# The flat-barrier assumption in nanocrystal retention

## Where flatness enters

An electron stored in a metal dot escapes by direct tunnelling through an oxide of thickness $t$. Let $B(x)$ be the height of the oxide conduction-band edge above the emitting level, at distance $x$ from the dot. We use the one-dimensional WKB approximation with a single parabolic mass $m$ and no image force. The lifetime is

$$\tau=\tau_0e^{S},\qquad S=\frac{2}{\hbar}\int_0^t\sqrt{2mB(x)}\,dx .$$

We take the prefactor $\tau_0$ to be independent of metal and field, and the receiving electrode to have empty states at each emitting energy.

Flatness enters when we set $B(x)=\phi$. Then $S=A\sqrt{\phi}$, with $A=2t\sqrt{2m}/\hbar$. Deepening the level by $d$ multiplies the lifetime by $G_0$, where

$$\ln G_0=A\left(\sqrt{\phi+d}-\sqrt{\phi}\right).$$

## Letting the stored charge tilt the barrier

Treat the dots as a thin sheet holding $n$ electrons per unit area, each of charge $-q$. The sheet lies between the tunnel oxide and a leak-free blocking oxide of thickness $t_b$, both of permittivity $\varepsilon$. The outer electrodes are grounded, and the uncharged stack is field-free. Gauss's law, $\varepsilon(V/t+V/t_b)=qn$, gives the voltage across the tunnel oxide:

$$V=\frac{qn}{\varepsilon}\,\frac{t\,t_b}{t+t_b}.$$

At equal stored charge, both metals therefore see the same $V$. With $u=qV$, the barrier falls toward the receiving electrode as $B(x)=\phi-ux/t$. For $0<u<\phi$ it is a trapezoid, and

$$S(\phi,u)=\frac{2A}{3u}\left[\phi^{3/2}-(\phi-u)^{3/2}\right].$$

Expanding in $u/\phi$ gives

$$S=A\left[\sqrt{\phi}-\frac{u}{4\sqrt{\phi}}-\frac{u^2}{24\,\phi^{3/2}}-\dots\right].$$

The gain $G$ follows from $\ln G=S(\phi+d,u)-S(\phi,u)$. To first order, $\ln G=\ln G_0+\Delta_1$, with

$$\Delta_1=\frac{Au}{4}\left(\frac{1}{\sqrt{\phi}}-\frac{1}{\sqrt{\phi+d}}\right)=\frac{u}{4\sqrt{\phi(\phi+d)}}\,\ln G_0 .$$

The correction is positive. The tilt shortens both lifetimes, but it removes more from the exponent of the shallower level, so the gain rises.

## Platinum versus tungsten over 4 nm of Al₂O₃

The compiled work functions are 5.91 eV for Pt(111) and 4.55 eV for polycrystalline W (Tran 2019). The compiled static dielectric constant of corundum along its c axis is 11.614 (Stokey 2021). Our model assigns these bulk values to the dots and to both oxides, and sets each barrier to the work function minus the oxide electron affinity.

We assume an affinity of 1.5 eV, a tunnelling mass of 0.3 electron masses, a blocking oxide of 12 nm and a stored density of 1.0 × 10¹³ cm⁻². The results below belong to this model.

The tungsten barrier is $\phi$ = 3.05 eV, platinum lies deeper by $d$ = 1.36 eV, and $V$ = 0.467 V, which satisfies $u<\phi$.

| Barrier treatment | $\ln G$ | Gain, Pt over W |
|---|---|---|
| Flat | 7.94 | 2800 |
| First order in the tilt | 8.19 | 3610 |
| Full trapezoid | 8.21 | 3670 |

The first correction is $\Delta_1$ = 0.253. It is 3.2 percent of $\ln G_0$ and multiplies the gain by 1.29. All higher orders together add 0.018 to $\ln G$, less than a tenth of $\Delta_1$.

The plot below shows $\ln G$ in the three treatments against the stored density $n$, with $t$ = 4 nm, $t_b$ = 12 nm and both barrier heights held fixed, over a range in which $u<\phi$. The flat-barrier value does not depend on $n$, while the first-order result rises from it along a straight line. The full trapezoid stays close to that line at the assumed 1.0 × 10¹³ cm⁻² and bends above it as $u$ approaches the tungsten barrier height.

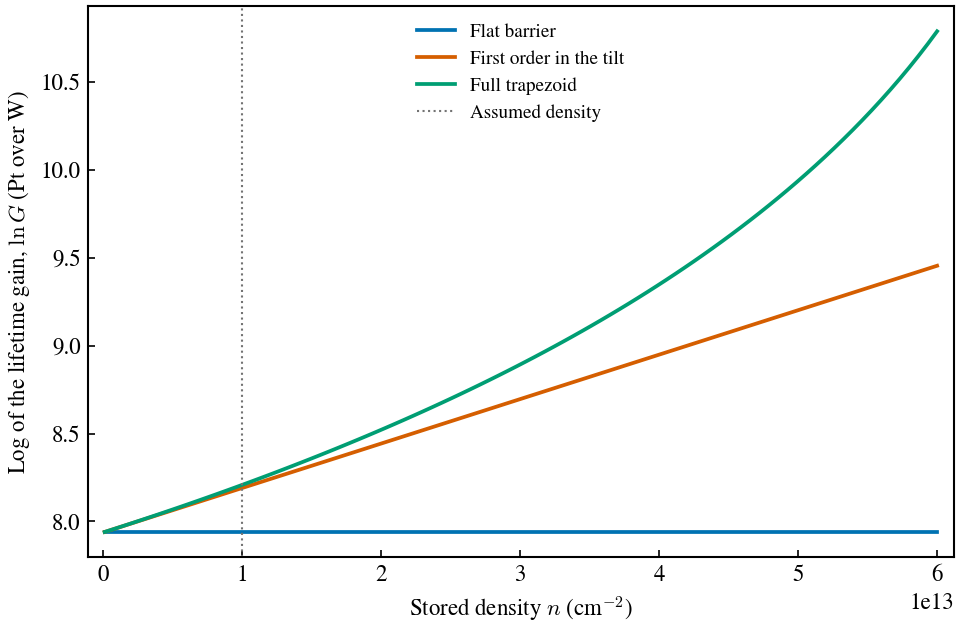

The tilt divides the tungsten lifetime by 4.7 and the platinum lifetime by 3.6. These factors partly cancel in the ratio, so the flat-barrier formula misses the gain by a smaller factor than it misses either lifetime.